## Mean transition time of an irreversible diffusion

### Premises and conventions

Consider in $\mathbb R^d$ the diffusion

$$dX=b(X)\,dt+\sqrt{2\varepsilon}\,dW ,$$

with independent unit Wiener processes in $W$. Its generator and the adjoint are

$$Lf=b\cdot\nabla f+\varepsilon\Delta f,\qquad L^\dagger f=-\nabla\cdot(bf)+\varepsilon\Delta f .$$

The sign $\simeq$ means that the ratio of both sides tends to 1 as $\varepsilon\to0$. The premises are as follows.

1. The smooth drift $b$ has two stable equilibria $a$ and $a'$. Their basins meet at a saddle $s$, where the Jacobian $M=Db(s)$ has one eigenvalue $\lambda_+>0$ and all others have negative real part.
2. A smooth function $V$ satisfies $|\nabla V|^2+b\cdot\nabla V=0$. It has nondegenerate minima at $a$ and $a'$, and $H=\mathrm{Hess}\,V(s)$ is invertible with one negative eigenvalue. Every path from $a$ to $a'$ that avoids a neighbourhood of $s$ reaches values of $V$ above $V(s)+\delta$, for some $\delta>0$.
3. The process has an invariant density $p$ that decays at infinity fast enough for integration by parts. In a neighbourhood of $a$, $s$ and the path joining them, $p\simeq C(x)e^{-V(x)/\varepsilon}$ with $C$ smooth and positive, and the expansion may be differentiated. Elsewhere $p$ obeys the exponential estimate with the same $V$.
4. Let $A$ and $B$ be small balls around $a$ and $a'$, and let $u(x)$ be the mean time to hit $B$ from $x$. The process forgets its starting point in $A$ before it leaves the well, so that $u(x)\simeq u(a)=T$ for $x\in A$.

Set $l=b+\nabla V$. Premise 2 then reads

$$b=-\nabla V+l,\qquad l\cdot\nabla V=0 .$$

### The instanton

The Freidlin–Wentzell action of a path is $\frac14\int|\dot x-b|^2dt$. Expanding the square and using $l\cdot\nabla V=0$ gives

$$\tfrac14\int|\dot x+\nabla V-l|^2dt=\tfrac14\int|\dot x-\nabla V-l|^2dt+\int\dot x\cdot\nabla V\,dt .$$

The last integral is the difference of $V$ between the endpoints. The cost of going from $a$ to $s$ is therefore at least $V(s)-V(a)$, and this bound is attained by the instanton

$$\dot\rho=\nabla V(\rho)+l(\rho),\qquad \rho(-\infty)=a,\quad \rho(+\infty)=s ,$$

whose existence is assumed. Thus $V-V(a)$ is the quasipotential along it.

### The prefactor of the invariant density

Insert $p=Ce^{-V/\varepsilon}$ into $L^\dagger p=0$. The terms of order $1/\varepsilon$ are $C(b\cdot\nabla V+|\nabla V|^2)=0$. Those of order 1 are

$$-b\cdot\nabla C-C\,\nabla\cdot b-2\nabla V\cdot\nabla C-C\Delta V=0 .$$

With $b=-\nabla V+l$ the terms in $\Delta V$ cancel, and

$$(\nabla V+l)\cdot\nabla C=-C\,\nabla\cdot l .$$

The left side is the derivative of $C$ along the instanton. Hence

$$\frac{C(a)}{C(s)}=\exp\left(\int_{-\infty}^{\infty}\nabla\cdot l(\rho_t)\,dt\right). \tag{1}$$

The integral converges. At an equilibrium $\nabla V=-b\cdot\nabla V/|\nabla V|^2\,\nabla V$ cannot hold with $\nabla V\ne0$ and $b=0$, so $\nabla V=0$ and $l=0$ there. Let $G$ be the Hessian of $V$ and $Q$ the Jacobian of $l$ at this point. The quadratic part of $l\cdot\nabla V=0$ is $(Qy)\cdot(Gy)=0$ for all $y$, so $GQ$ is antisymmetric. Then $\nabla\cdot l=\mathrm{tr}\,Q=\mathrm{tr}(G^{-1}GQ)=0$, because the trace of a symmetric times an antisymmetric matrix vanishes. The integrand therefore decays exponentially at both ends.

### An identity for the mean time

For smooth $h$, the product rule and $L^\dagger p=0$ give

$$L^\dagger(ph)=p\,\tilde Lh,\qquad \tilde Lh=\tilde b\cdot\nabla h+\varepsilon\Delta h,\qquad \tilde b=-b+2\varepsilon\nabla\ln p .$$

This $\tilde L$ generates the time-reversed process. To leading order, $\tilde b=-b-2\nabla V=-\nabla V-l$.

Let $h(x)$ be the probability that the reversed process from $x$ hits $A$ before $B$. Then $\tilde Lh=0$ outside $A\cup B$, with $h=1$ on $A$ and $h=0$ on $B$. The function $f=ph$ is continuous, and $L^\dagger f=0$ except on the two spheres. On $\partial A$ the jump of the normal derivative produces a surface source. Since $h$ has its maximum there, this contribution to $L^\dagger f$ is $-\mathcal J\nu$, with $\mathcal J>0$ and $\nu$ a probability measure on $\partial A$.

The mean hitting time obeys $Lu=-1$ outside $B$ and $u=0$ on $\partial B$. As $u$ and $f$ both vanish on $\partial B$, Green's identity has no boundary term, and

$$\int ph\,dx=-\int f\,Lu\,dx=\mathcal J\int u\,d\nu\simeq\mathcal J\,T. \tag{2}$$

The number $\mathcal J$ is also the flux of the current $j=bf-\varepsilon\nabla f$ through any surface that separates $A$ from $B$.

### The mass in the well

Near $a$ the reversed drift leads into $A$, because $\tilde b\cdot\nabla V=-|\nabla V|^2$ to leading order. So $h\to1$ there. On the far side of the saddle, reaching $A$ costs the reversed process at least a climb from $V(x)$ to $V(s)$, which makes $ph$ at most of exponential order $e^{-V(s)/\varepsilon}$. The integral thus comes from the neighbourhood of $a$:

$$\int ph\,dx\simeq C(a)\,e^{-V(a)/\varepsilon}\,\frac{(2\pi\varepsilon)^{d/2}}{\sqrt{\det\mathrm{Hess}\,V(a)}} . \tag{3}$$

### The flux over the saddle

Put $y=x-s$ and $Q=Dl(s)$, so that $M=-H+Q$. Since $HQ$ is antisymmetric, $Q^TH=-HQ$, and

$$M^TH=-H^2-HQ=-H(H+Q).$$

The linearised reversed drift is therefore $\tilde My$ with

$$\tilde M=-(H+Q)=H^{-1}M^TH .$$

It has the same eigenvalues as $M$. Let $Mv=\lambda_+v$ and $w=Hv$. Then $\tilde M^Tw=HMH^{-1}w=\lambda_+w$. Let $n=\pm w/|w|$, with the sign for which the instanton arrives from $n\cdot y<0$.

Seek $h=F(r)$ with $r=n\cdot y$. Because $n\cdot\tilde My=\lambda_+r$, the equation $\tilde Lh=0$ becomes

$$\lambda_+rF'+\varepsilon F''=0 .$$

With $F(-\infty)=1$ and $F(+\infty)=0$ its solution has

$$F'(r)=-\sqrt{\frac{\lambda_+}{2\pi\varepsilon}}\;e^{-\lambda_+r^2/2\varepsilon},\qquad F(0)=\tfrac12 .$$

Choose a separating surface that coincides near $s$ with the plane $r=0$ and elsewhere has $V>V(s)$ by a fixed amount. This requires $H$ to be positive on the plane. Antisymmetry of $HQ$ gives

$$\lambda_+\,v\cdot Hv=v\cdot HMv=-|Hv|^2=-|w|^2 ,$$

so $v\cdot Hv<0$. The plane is the $H$-orthogonal complement of $v$. Since $H$ has one negative eigenvalue, and $v$ is a negative direction, $H$ is positive on the plane. Its determinant there follows from the cofactor formula for $H^{-1}$ in an orthonormal basis containing $n$:

$$\det H|_{n^\perp}=(n\cdot H^{-1}n)\det H=\frac{v\cdot Hv}{|w|^2}\det H=\frac{|\det H|}{\lambda_+} .$$

To leading order the current is $j=p\,(l\,h-\varepsilon\nabla h)$. On the plane $h=\frac12$, and $n\cdot Qy$ is odd in $y$, so the first term integrates to zero against the even Gaussian. The second gives

$$\mathcal J\simeq\varepsilon\sqrt{\frac{\lambda_+}{2\pi\varepsilon}}\;C(s)e^{-V(s)/\varepsilon}(2\pi\varepsilon)^{(d-1)/2}\sqrt{\frac{\lambda_+}{|\det H|}}
=\frac{\lambda_+}{2\pi}\,C(s)e^{-V(s)/\varepsilon}\frac{(2\pi\varepsilon)^{d/2}}{\sqrt{|\det H|}} . \tag{4}$$

### Result

Dividing (3) by (4) according to (2), and inserting (1), yields

$$\boxed{T\simeq\frac{2\pi}{\lambda_+}\sqrt{\frac{|\det\mathrm{Hess}\,V(s)|}{\det\mathrm{Hess}\,V(a)}}\;\exp\left(\int_{-\infty}^{\infty}\nabla\cdot l(\rho_t)\,dt\right)e^{[V(s)-V(a)]/\varepsilon}}$$

For $l=0$ the integral vanishes and $M=-H$, so $\lambda_+$ is the modulus of the negative eigenvalue of $H$. This is the overdamped Eyring–Kramers–Langer formula.

### Illustration: a double well with transverse drift

As a model of a bistable two-node latch, let $x$ and $y$ be reduced voltage coordinates and let time be measured in an assumed relaxation time $t_0=$ 10 ps. The drift and the isotropic noise are assumed as well:

$$V=U(x-c_0y)+\tfrac{\kappa}{2}y^2,\quad U(q)=\tfrac{q^4}{4}-\tfrac{q^2}{2},\quad l=c\,J\nabla V,\quad c=c_0+ky,\quad J=\begin{pmatrix}0&-1\\1&0\end{pmatrix}.$$

Antisymmetry of $J$ ensures $l\cdot\nabla V=0$. The assumed parameters are $c_0=$ 0.5, $k=$ 0.8, $\kappa=$ 2 and $\varepsilon=$ 0.025. The equilibria are $a=(-1,0)$, $s=(0,0)$ and $a'=(1,0)$. The barrier is $V(s)-V(a)=\frac14$, and the Hessian determinants are $2\kappa$ at $a$ and $-\kappa$ at $s$.

**Saddle.** The Jacobian is $M=(-1+c_0J)H$ with

$$H=\begin{pmatrix}-1&c_0\\c_0&\kappa-c_0^2\end{pmatrix},\qquad \det(M-z)=(z-1-c_0^2)(z+\kappa),$$

so $\lambda_+=1+c_0^2=$ 1.25.

**Instanton.** On $y=0$ one has $\nabla V=U'(x)\,(1,-c_0)$. Hence $\dot y=-c_0U'+c_0U'=0$ and $\dot x=(1+c_0^2)U'(x)$. The instanton runs along the $x$ axis:

$$x(t)=-\left[1+e^{2(1+c_0^2)t}\right]^{-1/2}.$$

Since $J$ is antisymmetric and $\mathrm{Hess}\,V$ symmetric, $\nabla\cdot l=\nabla c\cdot J\nabla V=k\,\partial_xV$, which equals $kU'(x)$ on the axis. Therefore

$$\int\nabla\cdot l\,dt=\int_{-1}^{0}\frac{kU'(x)}{(1+c_0^2)U'(x)}\,dx=\frac{k}{1+c_0^2}=\;0.640 .$$

**Mean time.** Collecting the factors,

$$T\simeq t_0\,\frac{2\pi}{1+c_0^2}\,\frac1{\sqrt2}\,\exp\left(\frac{k}{1+c_0^2}\right)e^{1/(4\varepsilon)} ,$$

which gives $T=$ 1480 ns. The divergence integral contributes the factor 1.90.

With the same $V$ but $l=0$, the unstable rate is 1.09 in place of 1.25, and the formula gives 899 ns. For the return from $a'$ to $a$ the instanton runs from $x=1$ to $x=0$, which reverses the sign of the divergence integral and gives 413 ns. The two wells have equal depth and equal curvature, yet their mean transition times differ by the factor $e^{2k/(1+c_0^2)}=$ 3.60.

The plot below shows both mean times from the formula as functions of $k$, with $c_0=$ 0.5, $\kappa=$ 2, $\varepsilon=$ 0.025 and $t_0=$ 10 ps held fixed. The two times coincide at $k=0$ and separate as $k$ grows, the one from $a$ to $a'$ rising and the return time falling. At $k=0$ both lie below the value for $l=0$, which the time from $a$ to $a'$ exceeds once $k$ is greater than 0.17.

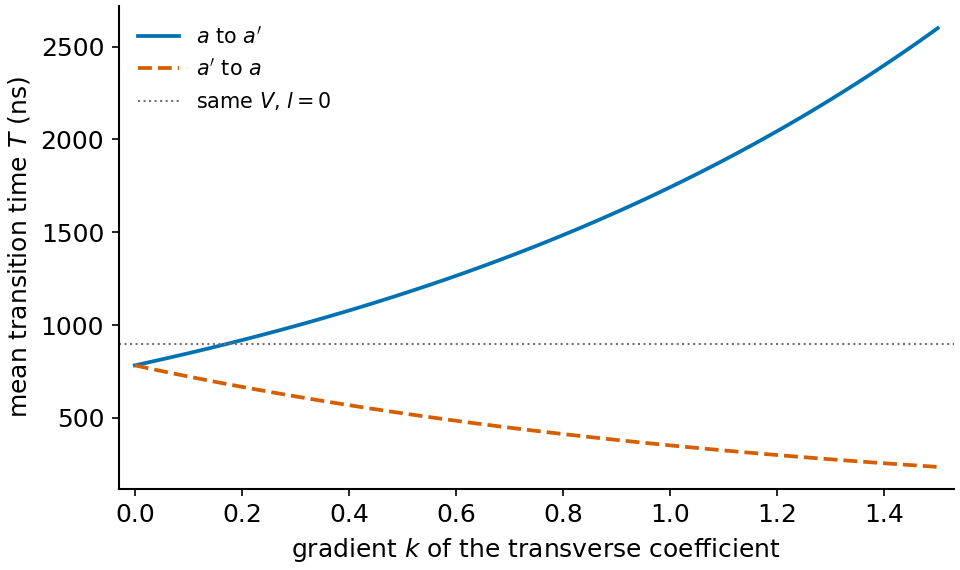

